# Office hours: the collector current of a thin base

**Student:** The diffusion law gives $J_C=qND/W$. Let $W\to0$ and the current diverges. What stops it?

**Lecturer:** The rate at which the emitter can supply electrons. Take an npn transistor and count $J_C$ positive when electrons flow from emitter to collector. The premises are a field-free base of width $W$, no recombination, nondegenerate electrons in a parabolic band of mass $m^*$, and a collector that returns no electrons. Define
$$N=n_0e^{qV_{BE}/kT},$$
where $n_0$ is the equilibrium electron density in the base. The emitter injects the forward half of a Maxwell distribution of density $N$. That half has density $N/2$ and mean forward velocity $v_T=\sqrt{2kT/\pi m^*}$.

**Student:** And scattering?

**Lecturer:** Let $F_+$ and $F_-$ be the forward and backward fluxes, both moving at speed $v_T$, with a constant mean free path $\lambda$ for backscattering:
$$\frac{dF_+}{dx}=\frac{dF_-}{dx}=-\frac{F_+-F_-}{\lambda}.$$
The net flux $F=F_+-F_-$ is therefore constant, and $F_+(x)=F_+(0)-Fx/\lambda$. At the collector $F_-(W)=0$, so $F_+(W)=F$ and
$$\frac{F}{F_+(0)}=\frac{\lambda}{\lambda+W}.$$
The density is $n=(F_++F_-)/v_T$. Its gradient is $-2F/(\lambda v_T)$, which is Fick's law with $D=v_T\lambda/2$. Inserting $F_+(0)=Nv_T/2$ gives
$$J_C=\frac{qN}{W/D+1/v_R},\qquad v_R=\frac{v_T}{2}=\sqrt{\frac{kT}{2\pi m^*}}.$$

**Student:** With no scattering, electrons of density $N$ cross at $v_T$. Haven't you lost a factor of two?

**Lecturer:** The density at the emitter edge is not $N$ in that limit. It is
$$n(0)=\frac N2\left(1+\frac{W}{\lambda+W}\right),$$
because the backward stream consists of reflected electrons. For $W\ll\lambda$ it tends to $N/2$, and $q(N/2)v_T=qNv_R$.

## One dimensionless group

**Student:** Could I have guessed the form without the flux equations?

**Lecturer:** Up to one function. $J_C/(qN)$ is a velocity, and it depends on $W$, $D$ and $v_R$. These contain two dimensions, length and time, so
$$\frac{J_C}{qNv_R}=f(w),\qquad w=\frac{Wv_R}{D}=\frac W\lambda.$$
The flux equations supply $f(w)=1/(1+w)$. Its two ends are
$$f=1-w+\frac{w^2}{1+w},\qquad f=\frac1w-\frac1{w^2}+\frac{1}{w^2(1+w)}.$$
The last terms are the remainders. Thus
$$J_C\simeq qNv_R\left(1-\frac W\lambda\right)\ (W\ll\lambda),\qquad J_C\simeq\frac{qND}{W}\left(1-\frac\lambda W\right)\ (W\gg\lambda).$$
The leading laws cross at $w=1$, where the current is half of either.

## Numbers for an InGaAs base

**Student:** Which side is a 25 nm base on?

**Lecturer:** Take a model InGaAs base at 300 K with $V_{BE}=$ 0.65 V. I assume $m^*=$ 0.045 electron masses, an electron mobility $\mu=$ 3000 cm²/(V s) and $n_0=$ 3 × 10⁴ cm⁻³. Einstein's relation $D=\mu kT/q$ gives $D=$ 77.6 cm²/s. Then $v_R=$ 1.27 × 10⁷ cm/s and $\lambda=D/v_R=$ 61.2 nm. The base is shorter than $\lambda$, with $w=$ 0.409.

| Law | $J_C$ (A/cm²) |
|---|---|
| Diffusion, $qND/W$ | 1.24 × 10⁴ |
| Thermionic, $qNv_R$ | 5060 |
| Both combined | 3590 |

The diffusion law is too high by the factor $1+\lambda/W=$ 3.45, the thermionic law by $1+W/\lambda=$ 1.41. As for nondegeneracy, $N/N_c=$ 0.0104, with $N_c=2(m^*kT/2\pi\hbar^2)^{3/2}$.

The combined current stays below both single laws at every width, following the thermionic one in thin bases and the diffusion one in thick bases. The plot shows all three against $W$, with $T=$ 300 K, $V_{BE}=$ 0.65 V and the model values of $m^*$, $\mu$ and $n_0$ held fixed. The single laws cross at $W=\lambda=$ 61.2 nm, where the combined current is half of either.

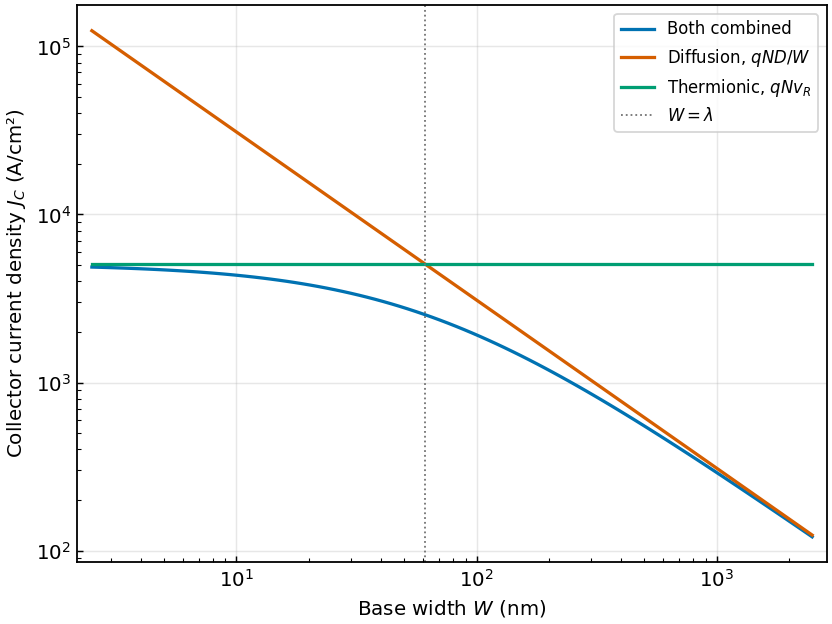

**Student:** Then the first correction should be enough.

**Lecturer:** Compare it with $f$ at three widths, using the expansion for the side on which each width lies:

| $W$ (nm) | $w$ | $f(w)$ | Two-term expansion |
|---|---|---|---|
| 2.5 | 0.0409 | 0.961 | 0.959 |
| 25 | 0.409 | 0.710 | 0.591 |
| 250 | 4.09 | 0.197 | 0.185 |

At 25 nm the remainder is 0.119, so keep the full formula.

## Every knob, and a trap

**Student:** A lighter electron is faster. Surely that makes the base more ballistic?

**Lecturer:** That depends on what you hold fixed. At fixed $D$, $\lambda=D/v_R\propto\sqrt{m^*}$, so a lighter electron makes the base more diffusive. At fixed scattering time $\tau=\mu m^*/q$, $D=kT\tau/m^*$ and $\lambda=\tau\sqrt{2\pi kT/m^*}$, so your intuition holds.

Here are the crossovers for $J_C/(qN)$. Each row varies one parameter and keeps the other model values.

| Varied | Held | $w$ | Crossover | Thermionic side |
|---|---|---|---|---|
| $W$ | $D,v_R$ | $W/\lambda$ | 61.2 nm | small $W$ |
| $D$ | $W,v_R$ | $D_c/D$ | $D_c=Wv_R=$ 31.7 cm²/s | large $D$ |
| $v_R$ | $W,D$ | $v_R/v_c$ | $v_c=D/W=$ 3.10 × 10⁷ cm/s | small $v_R$ |
| $m^*$ | $W,D,T$ | $\sqrt{m_c/m^*}$ | $m_c=kTW^2/(2\pi D^2)=$ 0.00752 electron masses | large $m^*$ |
| $m^*$ | $W,\tau,T$ | $\sqrt{m^*/m_\tau}$ | $m_\tau=2\pi kT\tau^2/W^2=$ 0.269 electron masses | small $m^*$ |
| $T$ | $W,\mu,m^*$ | $\sqrt{T_c/T}$ | $T_c=(qW/\mu)^2/(2\pi m^*k)=$ 50.1 K | large $T$ |

Put the listed $w$ into the two expansions and you have every leading correction. For temperature,
$$\frac{J_C}{qN}\simeq\frac DW\left(1-\sqrt{\frac T{T_c}}\right)\ (T\ll T_c),\qquad \frac{J_C}{qN}\simeq v_R\left(1-\sqrt{\frac{T_c}T}\right)\ (T\gg T_c).$$
The leading velocity changes from $\propto T$ to $\propto\sqrt T$.

**Student:** You left out the voltages.

**Lecturer:** They do not enter $w$ at fixed $W$. $V_{BE}$ acts through $N$: for $qV_{BE}\ll kT$, $N\simeq n_0(1+qV_{BE}/kT)$, and for $qV_{BE}\gg kT$ it is exponentially larger than $n_0$. For $V_{CE}$, let the collector inject too, with $V_{BC}$ in place of $V_{BE}$. The transmission is the same in both directions, so subtracting the two currents multiplies $J_C$ by $1-e^{-y}$, where $y=qV_{CE}/kT$. For small $y$ this is $y(1-y/2)$ to second order; for large $y$ it is 1 with correction $-e^{-y}$. The leading forms meet at $V_{CE}=kT/q=$ 25.9 mV. Our earlier premise is $y\gg1$.

## The Early voltage

**Student:** So thinning the base costs me current relative to diffusion. Do I get anything back?

**Lecturer:** A larger Early voltage than diffusion predicts. Define $V_A=J_C/(\partial J_C/\partial V_{CB})$ at fixed $V_{BE}$, and let $s=-dW/dV_{CB}>0$. With $D$ and $v_R$ independent of $V_{CB}$, differentiation gives
$$V_A=\frac{W+D/v_R}{s}=\frac Ws\left(1+\frac{D}{Wv_R}\right).$$
For $W\gg\lambda$ this tends to $W/s$, with relative correction $\lambda/W$. For $W\ll\lambda$ it tends to $\lambda/s$, with relative correction $W/\lambda$. With an assumed $s=$ 0.1 nm/V, the diffusion value 250 V becomes 862 V.

**Student:** The same factor that lowered the current?

**Lecturer:** Yes, so it cancels in the product:
$$J_CV_A=\frac{qND}{s}.$$
At fixed $N$, $D$ and $s$, this product depends on neither $W$ nor $v_R$. What the thermionic limit takes from the current, it returns in Early voltage.